\section*{Fermi-level shifting in solid-phase epitaxy: comments on the rate law}

A planar interface between amorphous and crystalline silicon advances into the amorphous layer at velocity $v$ and temperature $T$. An undoped layer of the same orientation, at the same temperature and pressure, has velocity $v_i$. For an n-type layer the law reads
\begin{equation}
\frac{v}{v_i}=\frac{1+K\,n/n_i}{1+K},\qquad
K=g\,\exp\!\left(\frac{E_{Fi}-E^-}{k_BT}\right).
\label{law}
\end{equation}
Here $n$ is the electron concentration in the crystal at the interface, and $n_i$ is its intrinsic value at the growth temperature. The Fermi level is $E_F$ in the doped crystal and $E_{Fi}$ in the intrinsic one. The interface defect has an acceptor level $E^-$, and $g$ is the degeneracy of its negative state divided by that of its neutral state. Energies are electron energies, counted upward.

\paragraph{Comment 1. What is assumed.}
The law follows from six premises.
\begin{enumerate}
\item The interface has independent, equivalent sites. Each site is free of a defect, holds a neutral defect $D^0$, or holds a defect $D^-$ with one extra electron. Defects form and disappear fast enough for these three states to be in thermal equilibrium.
\item The velocity is $v=C([D^0]+[D^-])$, with the same $C$ in doped and undoped layers.
\item The free energy $G_0$ for forming a neutral defect does not depend on doping. The level is tied to the crystal bands: $\Delta=E_c-E^-$ is the same in both layers, where $E_c$ is the conduction band edge.
\item The crystal bands are flat up to the interface, so that $n$ and $E_F$ there equal their values in the uniformly doped crystal.
\item The bands are parabolic, the carriers are nondegenerate, and the dopants are fully ionised. Doping changes neither the gap nor the effective densities of states.
\item The defects are dilute: in doped and undoped layers alike, the fraction of sites that hold a defect is much smaller than 1.
\end{enumerate}

\paragraph{Comment 2. On ``neutral plus charged'': why the sum can grow.}
The electron on $D^-$ comes from a reservoir whose chemical potential is $E_F$. Forming $D^-$ therefore costs $G_0+E^--E_F$. Relative to a free site, the statistical weights of the two defect states are
\begin{equation}
w_0=a=g_0e^{-G_0/k_BT},\qquad
w_-=g_-e^{-(G_0+E^--E_F)/k_BT}=a\,y,
\label{weights}
\end{equation}
with
\begin{equation}
y=g\,\exp\!\left(\frac{E_F-E^-}{k_BT}\right),\qquad g=\frac{g_-}{g_0}.
\label{y}
\end{equation}
The ratio of the weights gives $[D^-]/[D^0]=y$. Dividing the defect weights by the sum of all three weights gives the fraction of sites that hold a defect,
\begin{equation}
\theta=\frac{a(1+y)}{1+a(1+y)}.
\label{theta}
\end{equation}
Let $y_i$ be the value of $y$ at $E_F=E_{Fi}$; by the definition in (\ref{law}) it equals $K$. The site density and $C$ cancel from the velocity ratio, which leaves
\begin{equation}
\frac{v}{v_i}=\frac{\theta}{\theta_i}
=\frac{1+y}{1+y_i}\;\frac{1+a(1+y_i)}{1+a(1+y)}.
\label{saturation}
\end{equation}
The second factor tends to 1 as $a\to0$ at fixed $y$ and $y_i$. This is the dilute limit, the sixth premise of the law:
\begin{equation}
\frac{v}{v_i}=\frac{1+y}{1+y_i}.
\label{dilute}
\end{equation}
In this limit $[D^0]$ is proportional to $a$, which does not contain $E_F$. Raising the Fermi level thus adds negative defects without using up neutral ones. In the opposite limit, $a\to\infty$, every site holds a defect and (\ref{saturation}) gives $v=v_i$.

\paragraph{Comment 3. Why a fixed stock of defects will not do.}
Suppose that defects could change charge but could neither form nor disappear. Then $[D^0]+[D^-]$ would be a constant, and the second premise would give the same velocity at every Fermi level. The enhancement therefore comes from additional defects, and not from a mere change of charge on existing ones.

\paragraph{Comment 4. On ``proportional'': what if the charge states differ in efficiency?}
Replace the second premise by $v=C_0[D^0]+C_-[D^-]$ and set $r=C_-/C_0$. In the dilute limit,
\begin{equation}
\frac{v}{v_i}=\frac{1+r\,y}{1+r\,y_i}.
\label{efficiency}
\end{equation}
The form of the law survives with $rK$ in place of $K$. A fit of velocities at one temperature therefore yields the product $rK$. It gives the level $E^-$ if $r$ and $g$ are known separately.

\paragraph{Comment 5. On the factor $g$.}
Take a defect with one orbital that holds one electron when neutral and two when negative. The single electron has two spin states, so $g_0=2$. The pair in the same orbital is a singlet, so $g_-=1$. Hence $g=1/2$ for this defect.

\paragraph{Comment 6. From the Fermi level to $n/n_i$.}
Write $\eta=(E_F-E_c)/k_BT$, and let $N_c$ be the effective density of states of the conduction band. For a parabolic band,
\begin{equation}
n=N_c\,\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{u}\;du}{1+e^{u-\eta}}.
\label{fd}
\end{equation}
For nondegenerate electrons, $e^{\eta}\ll1$, the 1 in the denominator is dropped. The remaining integral is $\int_0^\infty\sqrt{u}\,e^{-u}du=\sqrt{\pi}/2$, so that
\begin{equation}
n=N_c\,e^{\eta}=N_c\exp\!\left(-\frac{E_c-E_F}{k_BT}\right).
\label{boltzmann}
\end{equation}
The same formula with $E_{Fi}$ gives $n_i$. Division removes $N_c$ and $E_c$:
\begin{equation}
\frac{n}{n_i}=\exp\!\left(\frac{E_F-E_{Fi}}{k_BT}\right).
\label{ratio}
\end{equation}
Now split the exponent in (\ref{y}) as $E_F-E^-=(E_F-E_{Fi})+(E_{Fi}-E^-)$. This gives
\begin{equation}
y=K\,\frac{n}{n_i},\qquad y_i=K.
\label{insert}
\end{equation}
Inserting both into (\ref{dilute}) yields the law (\ref{law}).

\paragraph{Comment 7. On ``linear in $n$''.}
Subtracting 1 from (\ref{law}) gives the enhancement
\begin{equation}
\frac{v}{v_i}-1=\frac{K}{1+K}\left(\frac{n}{n_i}-1\right).
\label{linear}
\end{equation}
It is linear in $n$ but not proportional to $n$: its zero lies at $n=n_i$.

Nondegeneracy is needed for this straight line. For every $u$ the integrand of (\ref{fd}) is smaller than $\sqrt{u}\,e^{\eta-u}$, hence $n<N_ce^{\eta}$. At a given $n$ the factor $e^{\eta}$ is then larger than $n/N_c$. If the intrinsic crystal is still treated as nondegenerate, $y$ exceeds $Kn/n_i$, and the straight line underestimates the velocity ratio.

\paragraph{Comment 8. Where $n_i$ enters.}
Equation (\ref{boltzmann}), written for the intrinsic crystal, turns the definition of $K$ into
\begin{equation}
K=g\,\frac{n_i}{N_c}\,e^{\Delta/k_BT},\qquad
K\,\frac{n}{n_i}=g\,\frac{n}{N_c}\,e^{\Delta/k_BT}.
\label{kdelta}
\end{equation}
At fixed $n$ the numerator of the law is free of $n_i$. The intrinsic concentration enters through the reference velocity in the denominator.

\paragraph{Comment 9. Linear in $n$ is not linear in doping.}
Let $N_D$ be the phosphorus concentration and $N_A$ the boron concentration, with phosphorus a donor and boron an acceptor. Nondegenerate holes have $p=N_v\exp[-(E_F-E_v)/k_BT]$, where $E_v$ is the valence band edge and $N_v$ its effective density of states. Multiplication by (\ref{boltzmann}) removes the Fermi level:
\begin{equation}
np=N_cN_v\,e^{-E_g/k_BT}=n_i^2,\qquad E_g=E_c-E_v.
\label{massaction}
\end{equation}
Charge neutrality requires $n-p=N_D-N_A$. With $x=n/n_i$ and $s=(N_D-N_A)/(2n_i)$ this becomes $x-1/x=2s$, or $x^2-2sx-1=0$. The product of the two roots is $-1$, so exactly one of them is positive:
\begin{equation}
\frac{n}{n_i}=s+\sqrt{1+s^2}.
\label{neutrality}
\end{equation}
Its derivative with respect to net doping is
\begin{equation}
\frac{dn}{d(N_D-N_A)}=\frac12\left(1+\frac{s}{\sqrt{1+s^2}}\right).
\label{slope}
\end{equation}
This slope is $1/2$ at $s=0$ and tends to 1 as $s\to\infty$. By (\ref{linear}), the plot of velocity against net donor concentration is therefore curved, and its slope doubles between the two limits.

\paragraph{Comment 10. On ``vanishes on compensation''.}
For $N_D=N_A$ one has $s=0$ and $n=n_i$, and (\ref{linear}) gives $v=v_i$ for any $K$. Conversely, for $K>0$ the right side of (\ref{linear}) is zero at no other $n$. What matters is thus the difference of the two dopant concentrations; their sum does not enter. Partial compensation leaves a partial enhancement, found from (\ref{neutrality}) and (\ref{linear}).

\paragraph{Comment 11. When boron is in excess.}
For $N_A>N_D$ one has $n<n_i$, and the law with one acceptor level predicts $v<v_i$. A positive defect state changes this. Let the defect also have a donor level $E^+$, so that forming $D^+$ costs $G_0+E_F-E^+$, and let $D^+$ promote growth with the same $C$. Let $g_+$ be the degeneracy of $D^+$ divided by that of $D^0$. The steps of Comments 2 and 6 then give $[D^+]/[D^0]=K_+/x$ with $K_+=g_+\exp[(E^+-E_{Fi})/k_BT]$, and
\begin{equation}
\frac{v}{v_i}-1=\frac{(x-1)\,(K-K_+/x)}{1+K+K_+}.
\label{two}
\end{equation}
The zero at $x=1$ remains, so full compensation still restores $v_i$. A second zero lies at $x=K_+/K$. Between the two zeros the factors have opposite signs, and the layer grows more slowly than the intrinsic one. Setting $K_+=0$ recovers (\ref{linear}), and this is what the n-type law presupposes.

\paragraph{Comment 12. A compensated layer in numbers.}
A silicon layer contains 5 × 10¹⁸ cm$^{-3}$ of phosphorus and 3 × 10¹⁸ cm$^{-3}$ of boron, and it crystallises at 800 K. The compiled band gap is 1.12 eV at 300 K (Wing 2021). The model assumes that the gap is smaller by 0.16 eV at the growth temperature, which makes it 0.960 eV. Also assumed are the effective densities of states at that temperature, $N_c=$ 1.2 × 10²⁰ cm$^{-3}$ and $N_v=$ 10²⁰ cm$^{-3}$, and a defect level at $\Delta=$ 0.2 eV below the conduction band edge. The defect is assumed to be of the kind in Comment 5, with $g=1/2$ and no positive state.

Equation (\ref{massaction}) gives $n_i=$ 1.04 × 10¹⁷ cm$^{-3}$. The net donor concentration is 2.00 × 10¹⁸ cm$^{-3}$, hence $s=$ 9.64, and (\ref{neutrality}) gives $n/n_i=$ 19.3. From (\ref{kdelta}), $K=$ 0.00786. The law then gives
\begin{equation}
\frac{v}{v_i}=\frac{1+K\,n/n_i}{1+K},
\end{equation}
with the value 1.14.

The nondegenerate premise can be checked within the model. Solving the neutrality condition with the full integral (\ref{fd}) for the electrons, while keeping Boltzmann statistics for the holes and the intrinsic reference, raises $v/v_i$ by 0.078 percent.

With the same phosphorus but no boron, the law gives $v/v_i=$ 1.37. Boron thus reduces the enhancement $v/v_i-1$ from 0.368 to 0.143, leaving a fraction 0.388 of it. By (\ref{linear}) this fraction equals the quotient of the two values of $n/n_i-1$. The factor $K/(1+K)$ cancels, so the fraction does not depend on the assumed defect level or on $g$.

The velocity ratio $v/v_i$ given by the law is plotted against the boron concentration $N_A$, with phosphorus held at 5 × 10¹⁸ cm$^{-3}$, the temperature at 800 K and the other parameters at the values above. It falls almost linearly as boron is added and reaches 1 at full compensation, $N_A=N_D$. With boron in excess it levels off just below 1, because the model has no positive defect state.

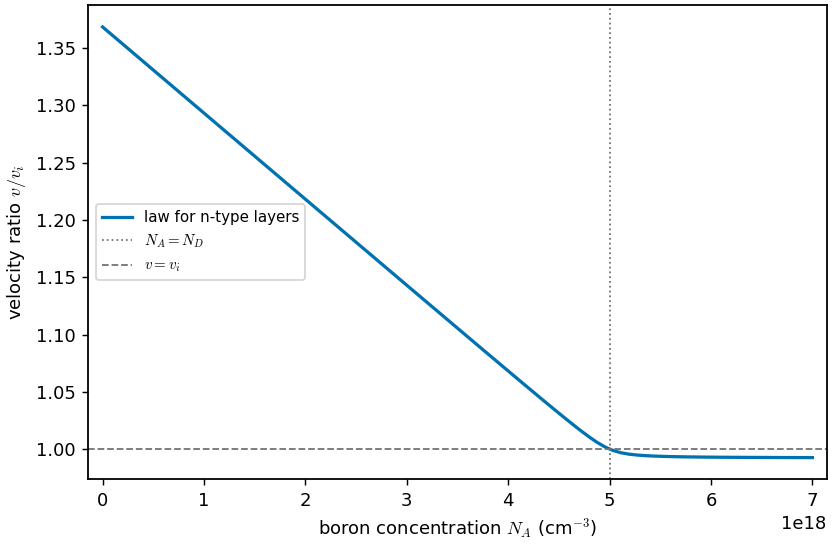

